# Thermal hysteresis of a racetrack: how the loop edges respond

**Question.** A silicon racetrack has normalised heating $p=$ 10. A laser is scanned slowly to the red and back. How do the two edges of its hysteresis loop move when

1. the laser power is doubled,
2. the linewidth is halved at fixed peak heating,
3. a heater adds a constant red shift,
4. the power dips while the laser is parked inside the loop,
5. the power is cut to 1/10?

## Model and conventions

- $\Delta$: laser wavelength minus cold resonance wavelength, positive to the red.
- $h$: half linewidth (half width at half maximum) in wavelength. Assumed value: 0.1 nm.
- $D$: red shift that the laser would cause if it sat at line centre. $D=S R A P$, with $S>0$ the assumed resonance shift per kelvin, $R$ the thermal resistance, $A$ the fraction of the laser power turned into heat at line centre, $P$ the laser power.
- $d=\Delta/h$, $p=D/h$, and $y$ = actual thermal shift divided by $h$.

Premises: one Lorentzian resonance of fixed width; $S$, $R$, $A$ independent of power and temperature; one thermal time constant $\tau$; light that follows the temperature at once; a scan slow compared with thermal relaxation. Then

$$\tau\,\dot y=\frac{p}{1+(d-y)^2}-y .$$

Steady state: $y=p/[1+(d-y)^2]$. Here $D=ph=$ 1 nm.

## Where the edges lie

Let $x=d-y$, the laser detuning from the *heated* resonance. The steady state becomes

$$d(x)=x+\frac{p}{1+x^2},\qquad d'(x)=1-\frac{2px}{(1+x^2)^2}.$$

**Stability.** A small deviation of $y$ at fixed $d$ grows at the rate $-d'(x)/\tau$. States with $d'>0$ are stable, states with $d'<0$ unstable. An edge is a point where $d'=0$:

$$(1+x^2)^2=2px .$$

The function $(1+x^2)^2/(2x)$ on $x>0$ has a single minimum, at $x=1/\sqrt3$, of value $p_c=8/(3\sqrt3)=$ 1.54. For $p>p_c$ there are therefore two edges:

- small root: maximum of $d(x)$, where the hot state ends on the red-going scan;
- large root: minimum of $d(x)$, where the cold state ends on the return.

**Hot edge, $p\gg1$.** The small root is $x=1/(2p)+O(p^{-3})$. Since $d(x)$ is stationary there, the leading root suffices:

$$d_{\rm hot}=\frac1{2p}+p-\frac{1}{4p}+O(p^{-3})=p+\frac1{4p}+O(p^{-3}).$$

**Cold edge, $p\gg1$.** Put $s=(2p)^{1/3}$. The large root is $x=s+O(1/s)$. Again by stationarity,

$$d_{\rm cold}=s+\frac{s^3/2}{1+s^2}+O(s^{-3})=\frac{3s}{2}-\frac1{2s}+O(s^{-3}).$$

The leading term is $3s/2=3(p/4)^{1/3}$.

**In wavelength:**

$$\boxed{\;\Delta_{\rm hot}\simeq D+\frac{h^2}{4D},\qquad \Delta_{\rm cold}\simeq 3\left(\frac{D h^2}{4}\right)^{1/3}\;}$$

**What sets each edge.**

- Hot edge: the laser drags the resonance along, and the largest drag is $D$. To leading order the linewidth drops out.
- Cold edge: the laser heats through the wing of the line, where the shift is $\simeq Dh^2/X^2$ at distance $X=xh$. Both $D$ and $h$ matter, with powers 1/3 and 2/3.

**Reference case.** Solving the edge condition numerically at $p=$ 10 gives $\Delta_{\rm hot}=$ 1.0025 nm and $\Delta_{\rm cold}=$ 0.388 nm. The boxed cold edge is 5.0 % higher than the solved one; the term $-1/(2s)$ has the sign of this difference. Below, "formula" means the boxed result and "solved" the numerical root.

The solved edges separate from a common point at $p_c$ as the heating grows, and the hot edge then moves red much faster than the cold edge. The boxed cold edge lies above the solved one and approaches it at large $p$. Both axes are logarithmic, the half linewidth is held at $h=$ 0.1 nm, and the vertical line marks the reference case.

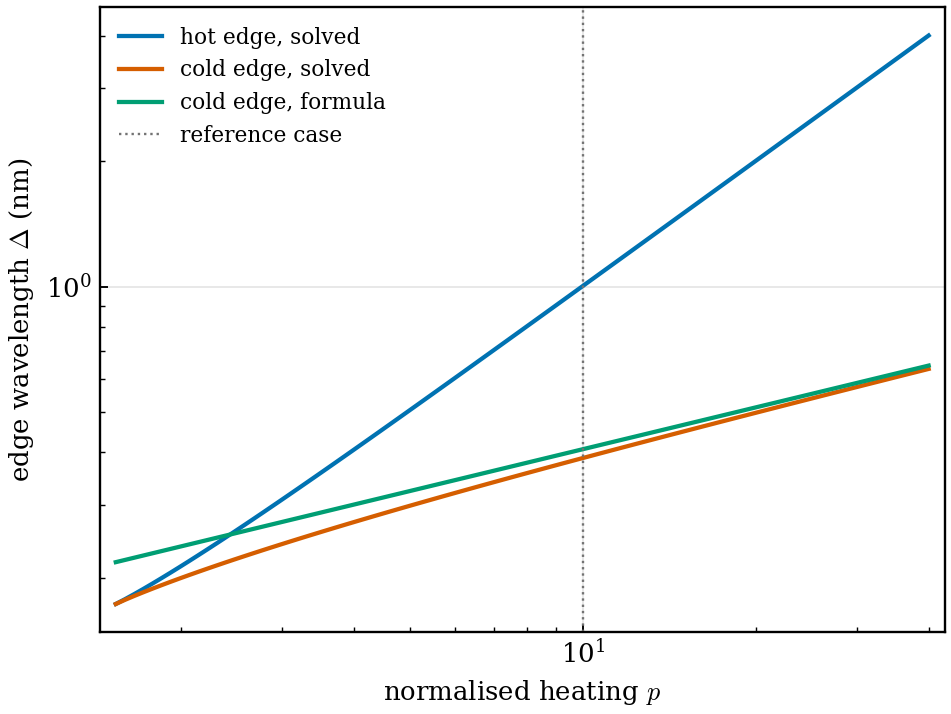

## Change 1: laser power doubled

**Reasoning.** $D$ doubles, $h$ stays.

- Hot edge: moves red by about the old $D$.
- Cold edge: moves red by the factor $2^{1/3}$, that is by 26.0 %.
- To leading order the hot edge doubles and the cold edge does not, so the loop width more than doubles.

**Calculation.** Now $p=$ 20.

- Hot edge, solved: 2.0013 nm, a move of 0.999 nm.
- Cold edge, solved: 0.498 nm, a rise of 28.4 %.
- Loop width: from 0.615 nm to 1.50 nm, a factor of 2.45.

Doubling $R$ at fixed power gives the same answer, because $R$ and $P$ enter through the product $D$.

## Change 2: linewidth halved at fixed $D$

The power is readjusted so that the heat released at line centre is unchanged.

**Reasoning.** $p=D/h$ doubles, as in change 1. The edges in wavelength nevertheless respond differently.

- Hot edge: $D$ is fixed, so the correction $h^2/(4D)$ alone changes. It falls to a quarter, a blue move of $3h^2/(16D)$.
- Cold edge: a narrower line has a weaker wing. The laser must come closer before it heats enough. Factor $2^{-2/3}$, a fall of 37.0 %.
- The loop widens at its blue end.

**Calculation.**

- Hot edge, solved: 1.0006 nm. The move is 0.00188 nm to the blue; the formula gives 0.00187 nm.
- Cold edge, solved: 0.249 nm, a fall of 35.8 %.

Changes 1 and 2 share the same $p$, hence the same $d_{\rm hot}$ and $d_{\rm cold}$. The cold edge moves red in one and blue in the other, because the unit $h$ differs.

## Change 3: heater adds a constant shift

The heater moves the resonance by 0.3 nm to the red, independently of the laser.

**Reasoning.** The laser detuning from the unheated line is replaced by $\Delta$ minus the heater shift. Neither $D$ nor $h$ changes. Both edges move red by the heater shift, and the loop width stays.

**Calculation.**

- Hot edge: 1.3025 nm.
- Cold edge: 0.688 nm.
- Width: 0.615 nm, as before.

A constant heater shift moves the loop but does not close it.

## Change 4: power dip with the laser parked

The red-going scan stops at $\Delta=$ 0.98 nm, with the racetrack hot. The power then falls to 0.95 of its value, stays there until the temperature is steady, and returns.

**Reasoning.** The hot edge follows $D$, so the dip pulls it blue by nearly the same fraction. The laser stands just inside the edge and is left outside: the racetrack cools. When the power returns, the cold edge is still far to the blue of the laser, so the racetrack stays cold. To reheat it at fixed wavelength, the cold edge must be pushed out to the laser. It grows as $P^{1/3}$, which calls for a large power:

$$p\simeq4\left(\frac d3\right)^3 .$$

**Calculation.** At an edge $p/(1+x^2)=(1+x^2)/(2x)$, so

$$d=\frac{3x}{2}+\frac1{2x}\quad\Rightarrow\quad x_\pm=\frac{d\pm\sqrt{d^2-3}}{3},\qquad p_\pm=\frac{(1+x_\pm^2)^2}{2x_\pm}.$$

Along either edge $\mathrm{d}d/\mathrm{d}p=1/(1+x^2)>0$. At fixed $d>\sqrt3$ the hot state therefore exists for $p>p_-$ and the cold state for $p<p_+$. With $d=$ 9.80:

- Hot state lost below $p_-=$ 9.77, which is 0.977 of the original power. The dip goes to $p=$ 9.50, so the hot state is lost.
- Thermal shift before the dip: 0.990 nm. After full power has returned: 0.0105 nm.
- Cold state lost above $p_+=$ 143, which is 14.3 times the original power. The estimate $4(d/3)^3$ gives 139.

Another way back is a blue-going scan past 0.388 nm, followed by a new red-going scan.

## Change 5: power cut to 1/10

**Reasoning.** Now $p=$ 1, and the premise $p\gg1$ is gone. The formulas would put the hot edge at $d=$ 1.25 and the cold edge at $d=$ 1.89. This order is impossible: $d(x)$ falls from the small root to the large one, so the hot edge must lie to the red of the cold edge. The threshold $p_c$ has to decide.

**Calculation.** The smallest slope of $d(x)$ is $1-p/p_c=$ 0.350, which is positive. Each detuning then has one steady state, and it is stable. The loop has closed. It closes when the power falls to 0.154 of its original value.

## Summary of the edges

| Case | Hot edge, formula (nm) | Hot edge, solved (nm) | Cold edge, formula (nm) | Cold edge, solved (nm) |
|---|---|---|---|---|
| Reference | 1.0025 | 1.0025 | 0.407 | 0.388 |
| Power doubled | 2.0013 | 2.0013 | 0.513 | 0.498 |
| Linewidth halved, $D$ fixed | 1.0006 | 1.0006 | 0.256 | 0.249 |
| Heater on | 1.3025 | 1.3025 | 0.707 | 0.688 |
| Power cut to 1/10 | not valid | no edge | not valid | no edge |

All wavelengths are those of the model racetrack with the assumed half linewidth.